Critical couplings of relativistic Coulomb operators: margin comments

1. At “the Dirac–Coulomb operator”: a formula needs a domain

A particle of charge −e and mass m ≥ 0 moves in the field of a fixed point charge Ze > 0. Set ħ = c = 1 and write g = Zα, with α the fine-structure constant, so that the potential energy is −g/r. With p = −i∇, the Pauli matrices σ and two-component spinors ψ₁, ψ₂, define

H₀(ψ₁, ψ₂) = (mψ₁ + σ·p ψ₂, σ·p ψ₁ − mψ₂),  H = H₀ − g/r.

Since (σ·p)² = p², we have H₀² = p² + m². In momentum space H₀ multiplies by a Hermitian matrix, so it is self-adjoint on the space S of square-integrable spinors with square-integrable gradient.

We first define H on the set D of smooth spinors with compact support that excludes the origin. There it is symmetric. Its adjoint acts by the same formula on all square-integrable ψ for which Hψ, taken as a distribution on r > 0, is square-integrable. H is essentially self-adjoint if it has one and only one self-adjoint extension. By Stone's theorem each such extension generates a unitary time evolution, so the question is whether the formula alone fixes the dynamics. Below, ‖ψ‖ is the L² norm and a star denotes complex conjugation.

2. At “by Hardy's inequality”: complete a square

In d dimensions the radial unit vector n obeys div(n/r) = (d − 2)/r². For ψ in D and real η, expand a square and integrate its cross term by parts:

0 ≤ ‖∇ψ + η nψ/r‖²
= ‖∇ψ‖² + η ∫ (n/r)·∇|ψ|² dV + η²‖ψ/r‖²
= ‖∇ψ‖² − η(d − 2 − η)‖ψ/r‖².

The coefficient η(d − 2 − η) has its maximum (d − 2)²/4 at η = (d − 2)/2. For d = 3 this gives

‖ψ/r‖ ≤ 2‖∇ψ‖.  (1)

Smooth spinors of compact support are dense in S. Cutting a ball of radius δ out of one of them, with a cutoff whose gradient is of order 1/δ, makes an error whose squared gradient norm is of order δ³/δ² = δ. Hence D is dense in S, and (1) extends to S.

The factor 2 cannot be lowered. Take ψ = r^(−1/2) χ(t) times a constant unit spinor, with t = ln r and χ real, smooth and of compact support. Then ‖ψ/r‖² = 4π ∫ χ² dt and ‖∇ψ‖² = 4π ∫ (χ′² + χ²/4) dt. Stretching χ sends the ratio of the second to the first to 1/4.

3. At “by Kato–Rellich”: where the first 1/2 comes from

The Kato–Rellich theorem concerns a self-adjoint T and a symmetric V that obeys ‖Vψ‖ ≤ C₁‖Tψ‖ + C₂‖ψ‖ on the domain of T, with C₁ < 1. It states that T + V is self-adjoint on that domain and essentially self-adjoint on each core of T, that is, on each subspace dense in the norm ‖Tψ‖ + ‖ψ‖.

Here ‖H₀ψ‖² = ‖∇ψ‖² + m²‖ψ‖², so D is a core of H₀, and (1) gives

‖(g/r)ψ‖ ≤ 2g‖∇ψ‖ ≤ 2g‖H₀ψ‖.

For g < 1/2, therefore, H is self-adjoint on S and essentially self-adjoint on D. This condition is sufficient. A necessary and sufficient one requires the solutions near the origin.

4. At “separating the angles”: the radial operator

Let Ω(κ) be normalised spherical spinors, with κ = ±1, ±2, … and the conventions

(σ·L + 1)Ω(κ) = −κΩ(κ),  σ·n Ω(κ) = −Ω(−κ),

where L is the orbital angular momentum. Each κ occurs with 2|κ| values of the magnetic quantum number; each such pair of labels is called a channel. Put ψ = (FΩ(κ), iGΩ(−κ))/r. The identity σ·p = −i σ·n (∂/∂r − σ·L/r) gives

σ·p [FΩ(κ)/r] = i(F′ + κF/r)Ω(−κ)/r,

and the same with κ reversed for G. Thus H acts on u = (F, G) as

hu = (−G′ + κG/r + (m − g/r)F,  F′ + κF/r − (m + g/r)G),  (2)

with squared norm ∫ |u|² dr, where |u|² = |F|² + |G|².

The projections on the channels map D into itself and commute with H. The square-integrable solutions of Hψ = ±iψ therefore split by channel. Their absence is the criterion for essential self-adjointness, so H has that property if and only if every h has it. The mass term is bounded and symmetric and changes neither the domain of the adjoint nor the domains of the self-adjoint extensions. We drop it in comments 5 to 8.

5. At “the solutions behave as r^(±γ)”: a matrix squares to a number

For m = 0 the equation hu = f, with f = (f₁, f₂), rearranges to

u′ = Au/r + (f₂, −f₁),  A(F, G) = (−κF + gG, −gF + κG).  (3)

Applying A twice gives A² = κ² − g² times the unit matrix. Its eigenvalues and eigenvectors are

±γ, with γ = √(κ² − g²),  ξ₊ = (g, κ + γ),  ξ₋ = (g, κ − γ).

Measure r in a fixed unit of length. The solutions of hu = 0 are r^A w, where r^A = exp(A ln r) and w is a constant vector. For γ ≠ 0 they read

r^A w = a r^γ ξ₊ + b r^(−γ) ξ₋.  (4)

For g > |κ| we write γ = iλ with λ = √(g² − κ²). For g = |κ| we have A² = 0, the exponential series stops, and r^A w = w + (ln r)Aw.

6. At “essentially self-adjoint up to √3/2”: count square-integrable solutions

For u₁ and u₂ in the domain of the adjoint, integration by parts in (2) gives

⟨u₁, hu₂⟩ − ⟨hu₁, u₂⟩ = W(0) − W(∞),  W(r) = F₁*G₂ − G₁*F₂,

and both limits exist. Weyl's alternative applies to such a system with real, locally integrable coefficients. At each end, either all solutions of hu = Eu are square-integrable for every complex E (limit circle), or this holds for no E (limit point). The second case occurs if and only if W vanishes at that end for all pairs u₁, u₂. Two limit-point ends mean essential self-adjointness. One limit-circle end and one limit-point end mean a one-parameter family of self-adjoint extensions.

W is a sum of products of square-integrable functions and so is integrable. Its limit at infinity must then be zero, and that end is limit point.

At the origin choose E = 0 and use (4). For real γ > 0, the integral of r^(−2γ) from 0 to 1 is finite if and only if γ < 1/2; at γ = 1/2 it diverges logarithmically. For zero or imaginary γ all solutions grow at most like |ln r| and are square-integrable near 0. Hence

h is essentially self-adjoint if and only if κ² − g² ≥ 1/4.  (5)

The strictest condition comes from |κ| = 1. So H is essentially self-adjoint on D if and only if g ≤ √3/2, with the endpoint included.

7. At “the distinguished extension”: what distinguishes it

Take a channel that violates (5), and any u in the domain of the adjoint. Variation of constants in (3) gives

u(r) = r^A w + ∫₀^r (r/x)^A (f₂(x), −f₁(x)) dx.

Because |Re γ| < 1/2, the squared matrix norm of (r/x)^A has a finite integral over 0 < x < r, and by rescaling x that integral is proportional to r. Since f is square-integrable, the Cauchy–Schwarz inequality bounds the last term by a constant times r^(1/2). This remainder drops out of W(0). Every w occurs, as one sees by cutting off r^A w smoothly at large r. The self-adjoint extensions are thus obtained by restricting w to a complex line on which W(0) vanishes.

For 0 < γ < 1/2, insert (4) with u₁ = u₂:

W(0) = −2gγ(a*b − b*a) = −4igγ Im(a*b).

The allowed lines are b/a = a real constant, and a = 0. Now demand a finite potential energy, ∫ |u|² dr/r < ∞, for every u in the domain. Near the origin the a term contributes r^(2γ − 1) and the remainder a bounded function, both integrable. The b term contributes r^(−2γ − 1), which is not integrable. The demand therefore selects b = 0.

For √3/2 < g < 1 the four channels with |κ| = 1 have 0 < γ < 1/2, and all others satisfy (5). Imposing b = 0 in those four defines the distinguished extension of H.

8. At “below 1”: why the selection stops

For g = |κ|, the vector w + (ln r)Aw stays away from zero as r → 0 whenever w ≠ 0. The same holds for g > |κ|, since |r^(±iλ)| = 1 and ξ₊, ξ₋ are independent. In both cases ∫ |u|² dr/r diverges for every w ≠ 0. Self-adjoint extensions still exist, but none has finite potential energy throughout its domain. In three dimensions this begins at g = 1.

For γ = iλ the vectors ξ₊ and ξ₋ are complex conjugates, and

W(0) = 2igλ(|a|² − |b|²).

Self-adjointness requires |a| = |b|. Writing b/a = r₀^(2iλ) gives the leading behaviour

F ∝ cos[λ ln(r/r₀)],  (6)

so the boundary condition introduces a length r₀.

Replacing u(r) by u(sr), with s > 0, multiplies b/a by s^(−2γ). The condition b = 0 survives every such dilation. Condition (6) survives if and only if s^(−2iλ) = 1, that is, when s is an integer power of exp(π/λ).

9. At “bounded below”: a different operator and a scaling argument

H₀ has both signs of energy and is not bounded below even without the potential. For scalar functions in three dimensions consider instead

K = √(p² + m²) − g/r,

understood through its expectation values ⟨K⟩ = ⟨ψ, Kψ⟩ on square-integrable ψ with finite ⟨|p|⟩. Since |p| ≤ √(p² + m²) ≤ |p| + m, K is bounded below if and only if K₀ = |p| − g/r is.

The dilation ψ(r) → s^(3/2) ψ(sr) preserves the norm and multiplies ⟨K₀⟩ by s. One negative expectation value can thus be driven to −∞. So K is bounded below if and only if g⟨1/r⟩ ≤ ⟨|p|⟩ for all ψ, and the task is to find the supremum of ⟨1/r⟩/⟨|p|⟩.

10. At “2/π”: the upper bound

Let φ be the unitary Fourier transform of ψ. In this comment and the next, |p − q| in a three-dimensional integral is the distance between two momentum vectors; elsewhere p and q are their lengths. The transform ∫ exp(−iq·r) dV/r = 4π/q² gives

⟨1/r⟩ = (1/(2π²)) ∬ φ*(p)φ(q) d³p d³q/|p − q|².  (7)

Integration over the directions of q yields

∫ dΩ/|p − q|² = (2π/(pq)) k(ln(q/p)),  k(t) = ln coth(|t|/2).

For t > 0 the logarithm expands as k(t) = 2 Σ exp(−Nt)/N, summed over odd positive N. All terms are positive, so we may integrate term by term:

∫₀^∞ k(t) dt = 2 Σ 1/N² = π²/4.

With t = ln(q/p) running over the whole real line, it follows that

∫ d³q/(q²|p − q|²) = (2π/p)(π²/2) = π³/p.

The inequality between geometric and arithmetic means gives

|φ(p)φ(q)| ≤ (1/2)[|φ(p)|² p²/q² + |φ(q)|² q²/p²].

The two terms contribute equally to (7), because its kernel is symmetric. Therefore

⟨1/r⟩ ≤ (1/(2π²)) ∫ |φ(p)|² p² (π³/p) d³p = (π/2)⟨|p|⟩.  (8)

For g ≤ 2/π this proves K ≥ K₀ ≥ 0.

11. At “if and only if”: the bound is sharp

The inequality of the means becomes an equality when p²|φ| is constant. So choose φ = 1/p² for 0 < ln p < Λ, in a fixed unit of momentum, and φ = 0 elsewhere. Then ⟨|p|⟩ = 4πΛ. In the variables t = ln p and t′ = ln q, equation (7) becomes

⟨1/r⟩ = 4 ∫₀^Λ ∫₀^Λ k(t − t′) dt dt′ = 8 ∫₀^Λ (Λ − t)k(t) dt.

By monotone convergence,

⟨1/r⟩/⟨|p|⟩ = (2/π) ∫₀^Λ (1 − t/Λ)k(t) dt → π/2 as Λ → ∞.

For each g > 2/π some finite Λ thus makes ⟨K₀⟩ negative, and comment 9 applies. Together with (8), this shows that √(p² + m²) − Zα/r is bounded below if and only if Zα ≤ 2/π.

12. At “in graphene the critical coupling is 1/2”: half-integer κ

Model a charged impurity in graphene by one massless two-component Dirac particle in a plane, with an assumed constant velocity v. A point charge Ze lies in the plane, and the medium has an assumed uniform relative permittivity ε. In SI units,

H = v σ·p − Ze²/(4πε₀εr),  g = Ze²/(4πε₀εħv).  (9)

In units with ħ = v = 1 this is σ·p − g/r. With polar angle θ, the upper right and lower left entries of σ·p are, respectively,

−i exp(∓iθ)(∂/∂r ∓ (i/r)∂/∂θ).

For angular momentum j = ±1/2, ±3/2, … put

ψ = (F exp[i(j − 1/2)θ], −iG exp[i(j + 1/2)θ])/√(2πr).

The squared norm is again ∫ |u|² dr, and σ·p sends (F, G) to (−G′ − jG/r, F′ − jF/r). This is (2) with m = 0 and κ = −j. The radial arguments of comments 5 to 8 did not require κ to be an integer, so they carry over with γ = √(j² − g²).

For |j| = 1/2, condition (5) fails at every g > 0. The range of essential self-adjointness has shrunk to nothing, and the Hardy coefficient (d − 2)²/4 is zero as well. For 0 < g < 1/2 the finite-energy condition b = 0 selects a distinguished extension. For g > 1/2 the oscillation (6) sets in. The planar critical coupling 1/2 is therefore the counterpart of g = 1 in three dimensions, the point where γ vanishes, and has a different origin from the 1/2 of comment 3.

The planar curve starts on the line γ² = 1/4 and falls below it at once, whereas the three-dimensional curve stays above it until g = √3/2. Both show γ² = κ² − g² against g for the lowest channels, |j| = 1/2 in the plane and |κ| = 1 in three dimensions. Between the two horizontal lines a boundary condition is needed and finite potential energy selects b = 0; below the lower line, reached at g = 1/2 and g = 1 respectively, the solutions oscillate as in (6).

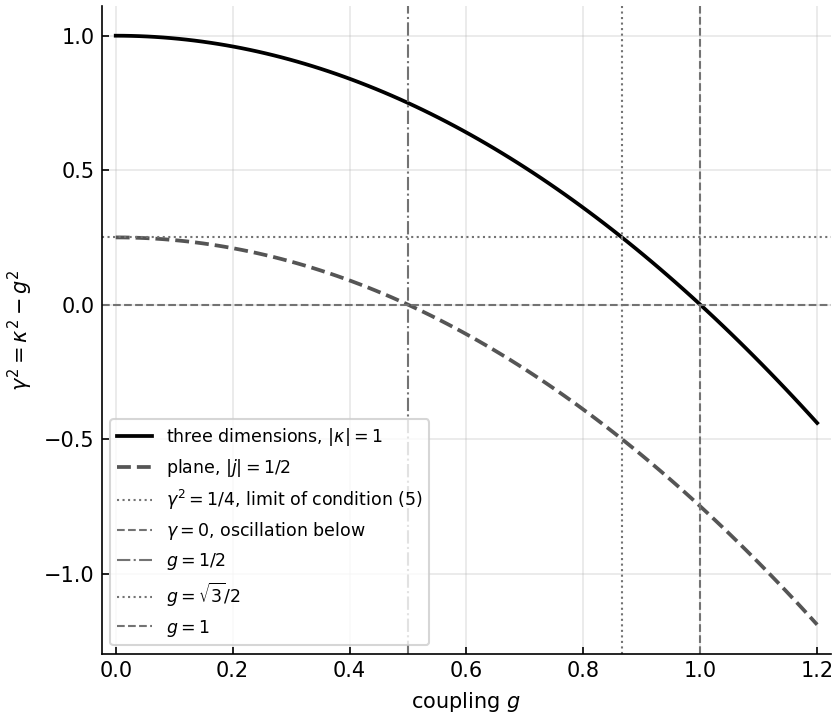

13. At “a charged impurity”: the numbers

Take the assumed values v = 1.0 × 10⁶ m/s and ε = 5; the results belong to this model. Equation (9) gives g = 0.438 Z, so g reaches 1/2 at Z = 1.14.

For Z = 1 the coupling is subcritical. The channels |j| = 1/2 have γ = 0.242, and the distinguished extension exists. A state in its domain with a ≠ 0 has a density |ψ|² proportional to r^(2γ − 1) near the impurity, an integrable singularity with exponent −0.516.

For Z = 2 the coupling g = 0.875 is supercritical. The channels |j| = 3/2 have γ = 1.22, above 1/2, so they and all higher channels need no boundary condition. The channels |j| = 1/2 have λ = 0.718 and need a length r₀ that (9) does not supply. Values of r₀ that differ by the factor exp(π/λ) = 79.4 define the same self-adjoint operator.